\section{The permittivity around a corner}

A rectangular line has height $2w$ and width $w$, so its aspect ratio is $2$. It is treated as a perfect Cu conductor, with any metallic liner counted as part of it, and lies in a SiCOH film inside a grounded enclosure. All fields are two-dimensional, and charges and capacitances are per unit length. If one permittivity surrounds the line, the surface charge density grows as $r^{-1/3}$ at distance $r$ from a corner. At the edge of a thin strip it grows as $r^{-1/2}$. With constant charge on uniform panels of length $h$, the Galerkin capacitance then lies below the true one by amounts of order $h^{4/3}$ and $h$.

The assumption examined here is that the permittivity is the same all around each corner. It fails at the top corners when the top face of the line is flush with the film and a dielectric cap covers both.

\subsection*{What the error estimate needs}

Let $G$ be the Green function of the grounded dielectric stack, $-\nabla\cdot(\varepsilon\nabla G)=\delta$, with the cross-section of the line filled by the film. For charge densities $\sigma,\tau$ on the surface of the line define
\begin{equation}
a(\sigma,\tau)=\iint \sigma(s)\,G(s,s')\,\tau(s')\,ds\,ds',
\qquad
a(\sigma,\sigma)=\int\varepsilon|\nabla\phi_\sigma|^2\,dA ,
\end{equation}
where $\phi_\sigma$ is the potential of $\sigma$. The form is positive. The equilibrium density at line potential $V$ obeys $a(\sigma,\tau)=V\int\tau\,ds$ for every $\tau$, and hence $CV^2=a(\sigma,\sigma)$. The Galerkin density $\sigma_h$ obeys the same equation for every $\tau$ that is constant on each panel. The difference $\sigma-\sigma_h$ is therefore orthogonal to all such $\tau$, and
\begin{equation}
(C-C_h)V^2=a(\sigma-\sigma_h,\sigma-\sigma_h)
=\min_{\tau}a(\sigma-\tau,\sigma-\tau)\ge 0 .
\end{equation}
This proves the approach from below for any positive, piecewise constant $\varepsilon$.

Suppose that near a corner $\sigma\simeq S\,r^{\alpha-1}$ on each face, with positive amplitudes $S$ and $\tfrac12<\alpha<1$, and that this expansion may be differentiated. Two bounds fix the order of the error.

\emph{Lower bound.} Put $u=g(r/h)$ with $g(x)=(1-x)(1-3x)$ for $x<1$ and $g=0$ beyond. Its energy $E[u]=\int\varepsilon|\nabla u|^2dA$ does not depend on $h$, because a change of length scale leaves this integral unchanged in two dimensions. Since $\int_0^1g\,dx=0$, the constant panel charges drop out, and each face contributes
\begin{equation}
\int(\sigma-\sigma_h)\,u\,ds
= S h^{\alpha}\int_0^1x^{\alpha-1}g(x)\,dx
= \frac{2(1-\alpha)}{\alpha(\alpha+1)(\alpha+2)}\,S h^{\alpha}
\end{equation}
to leading order. The Cauchy--Schwarz inequality $(\int e\,u\,ds)^2\le a(e,e)\,E[u]$, with $e=\sigma-\sigma_h$, then gives $C-C_h\ge c\,h^{2\alpha}$ with $c>0$.

\emph{Upper bound.} Let $\tau$ be the panel average of $\sigma$, so that $e=\sigma-\tau$ has zero mean on each panel. Let $D_p$ be the square of side $h$ on the inner side of panel $p$. The trace and Poincar\'e inequalities, scaled to length $h$, state that
\begin{equation}
\int_p|u-\bar u_p|^2ds\le c_1h\int_{D_p}|\nabla u|^2dA .
\end{equation}
Each point lies in at most four of these squares, one for each face, apart from their boundaries. Applying the inequality to $u=\phi_e$ in $a(e,e)=\int e\,\phi_e\,ds$ gives $a(e,e)\le c_2\,h\int e^2ds$. On the corner panel $\int e^2ds$ is at most of order $h^{2\alpha-1}$. On the panel from $kh$ to $(k+1)h$, $|e|$ is at most of order $h(kh)^{\alpha-2}$, so $\int e^2ds$ is at most of order $h^{2\alpha-1}k^{2\alpha-4}$. The sum over $k$ converges, and the smooth parts of $\sigma$ add order $h^3$. Hence
\begin{equation}
C-C_h\ \text{is of order}\ h^{p},\qquad p=2\min_{\text{corners}}\alpha .
\label{eq:order}
\end{equation}

For a strip $\alpha=\tfrac12$, and $e^2$ is not integrable on the end panel. There the $L^{4/3}$ norm of $e$, of order $h^{1/4}$, is paired with the $L^4$ trace bound, which supplies another $h^{1/4}$. The product squared is of order $h$, in agreement with $2\alpha=1$.

\subsection*{Where the assumption enters}

Neither bound requires a single permittivity. That assumption enters through $\alpha$ alone. Near a corner write $V-\phi\simeq K r^\alpha f(\theta)$, where $f$ vanishes on both metal faces. If one permittivity fills the exterior angle $\beta$, then $f''=-\alpha^2f$ and $f(0)=f(\beta)=0$. The lowest solution is
\begin{equation}
f=\sin(\alpha\theta),\qquad \alpha=\pi/\beta .
\end{equation}
It is the mode without a sign change, which the positive function $V-\phi$ requires. A strip edge has $\beta=2\pi$ and $\alpha=\tfrac12$. A right-angled corner has $\beta=3\pi/2$ and $\alpha=\tfrac23$. The density follows as $r^{\alpha-1}$.

\subsection*{Dropping the assumption}

At a top corner, measure $\theta$ from the top face. The cap, of permittivity $\varepsilon_c$, fills $0<\theta<\pi$. The film, of permittivity $\varepsilon_f$, fills $\pi<\theta<3\pi/2$. The functions that vanish on the metal are
\begin{equation}
f=\sin(\alpha\theta)\ \ (\text{cap}),\qquad
f=B\sin\!\big[\alpha(3\pi/2-\theta)\big]\ \ (\text{film}).
\end{equation}
Continuity of the potential and of the normal displacement at $\theta=\pi$ requires
\begin{equation}
\sin\pi\alpha=B\sin\frac{\pi\alpha}{2},\qquad
\varepsilon_c\cos\pi\alpha=-B\,\varepsilon_f\cos\frac{\pi\alpha}{2}.
\end{equation}
For $0<\alpha<1$ the first condition gives $B=2\cos(\pi\alpha/2)$. The second becomes $\varepsilon_c\cos\pi\alpha=-\varepsilon_f(1+\cos\pi\alpha)$. With the contrast
\begin{equation}
t=\frac{\varepsilon_c-\varepsilon_f}{\varepsilon_c+\varepsilon_f}
\end{equation}
the solution is
\begin{equation}
\cos\pi\alpha=-\frac{\varepsilon_f}{\varepsilon_c+\varepsilon_f}=-\frac{1-t}{2},
\qquad
\alpha(t)=\frac1\pi\arccos\!\left(-\frac{1-t}{2}\right).
\label{eq:alpha}
\end{equation}
For finite positive permittivities this lies between $\tfrac12$ and $1$, as the two bounds require, and $f$ is positive between the faces.

At $t=0$ the exponent is $\tfrac23$. Differentiating $\cos\pi\alpha=-(1-t)/2$ gives $-\pi\sin(\pi\alpha)\,d\alpha/dt=\tfrac12$, and $\sin(2\pi/3)=\sqrt3/2$. The first correction is
\begin{equation}
\alpha=\frac23-\frac{t}{\sqrt3\,\pi}+O(t^2).
\label{eq:first}
\end{equation}

The sign can be traced to the sectors. The exponent satisfies $\alpha^2=\min_f\int\varepsilon f'^2d\theta\big/\int\varepsilon f^2d\theta$. Let $\bar\varepsilon=(\varepsilon_c+\varepsilon_f)/2$, so that the permittivities are $\bar\varepsilon(1\pm t)$. To first order in $t$ the unperturbed $f=\sin(2\theta/3)$ may be used:
\begin{equation}
\delta(\alpha^2)=\frac49\,
\frac{t\left[\int_0^{\pi}\cos\frac{4\theta}{3}\,d\theta-\int_{\pi}^{3\pi/2}\cos\frac{4\theta}{3}\,d\theta\right]}{3\pi/4}
=-\frac49\,\frac{\sqrt3\,t}{\pi}.
\end{equation}
Division by $2\alpha=\tfrac43$ reproduces Eq.~\eqref{eq:first}. The cap sector contributes a negative integral and the film sector a positive one, so a cap of higher permittivity lowers $\alpha$ and strengthens the singularity.

The bottom corners lie wholly in the film and keep $\alpha=\tfrac23$. Equation~\eqref{eq:order} therefore gives, to first order in $t$,
\begin{equation}
p=\frac43-\frac{2\max(t,0)}{\sqrt3\,\pi}.
\end{equation}
The correction is one-sided. A medium of lower permittivity above the line weakens the top singularities, but the bottom corners then hold the order at $\tfrac43$.

A thin strip lying in the interface behaves differently. Its two sectors are both of angle $\pi$, and matching gives $B=1$ and $\cos\pi\alpha=0$. Thus $\alpha=\tfrac12$ for any contrast, and the order $h$ is unchanged.

The order $p$ of the error $C-C_h$ is plotted against the contrast $t$ for the rectangular line with its top face flush with the film, both with the full $\alpha(t)$ and to first order in $t$, and for the thin strip in the interface. For the line it stays at $\tfrac43$ up to $t=0$, where the top corners take over from the bottom ones, and then falls towards the strip value $1$ as $t\to1$. The first-order formula lies below the full result for $t>0$, by an amount that grows with the contrast.

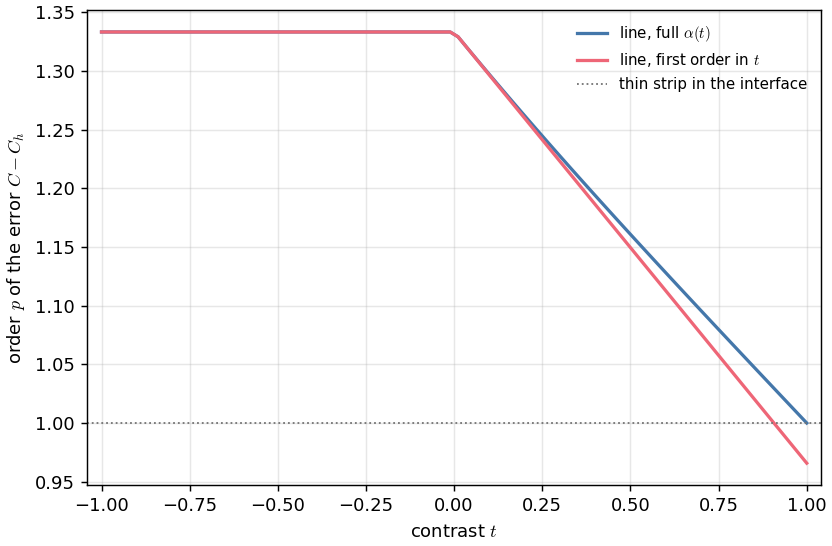

\subsection*{Size for the capped line}

Assume relative permittivities of 3 for the SiCOH film and 5 for the cap. The contrast is $t=$ 0.250. Equation~\eqref{eq:alpha} gives $\alpha=$ 0.6224 at the top corners, and the first-order formula \eqref{eq:first} gives 0.6207. The charge density there grows as $r^{-m}$ with $m=$ 0.378, instead of $m=\tfrac13$.

To compare convergence, take meshes fine enough that the error is $C-C_h=A h^p$ with constant $A$. The model then gives the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & one permittivity & with cap\\
\hline
order $p$ & 1.333 & 1.245\\
error factor when $h$ is halved & 0.397 & 0.422\\
panel factor for a tenfold smaller error & 5.62 & 6.36\\
\hline
\end{tabular}
\end{center}

With 8 panels across the width, the aspect ratio of $2$ gives 48 panels on the perimeter $6w$. A tenfold smaller error requires 270 panels under the order $\tfrac43$, and 305 under the order of the capped line. Conversely, after a tenfold refinement the error is 1.23 times the value extrapolated from the coarse mesh with $h^{4/3}$.

The changed order also affects extrapolation to $h=0$. If the exponent $\tfrac43$ is used for meshes $2h$ and $h$, the estimate is
\begin{equation}
C_{\rm ex}=C_h+\frac{C_h-C_{2h}}{2^{4/3}-1}.
\end{equation}
Inserting $C_h=C-Ah^p$ and $C_{2h}=C-2^pAh^p$ leaves
\begin{equation}
\frac{C-C_{\rm ex}}{C-C_h}
=1-\frac{2^{p}-1}{2^{4/3}-1}
=\frac{2^{4/3}\ln2}{2^{4/3}-1}\,\frac{2t}{\sqrt3\,\pi}+O(t^2),
\qquad t\ge0 .
\end{equation}
For the assumed permittivities the full expression is 9.88 per cent and its first-order term is 10.6 per cent. This part of the fine-mesh error survives the extrapolation, and the estimate stays below $C$. Replacing $\tfrac43$ by $p=2\alpha(t)$ in the denominator removes the leading error.

If the cap is replaced by a gas-filled gap of assumed relative permittivity 1, the contrast becomes −0.500. The top corners then have $\alpha=$ 0.770, which exceeds $\tfrac23$. The bottom corners determine the order, and $p=\tfrac43$ applies to the whole line.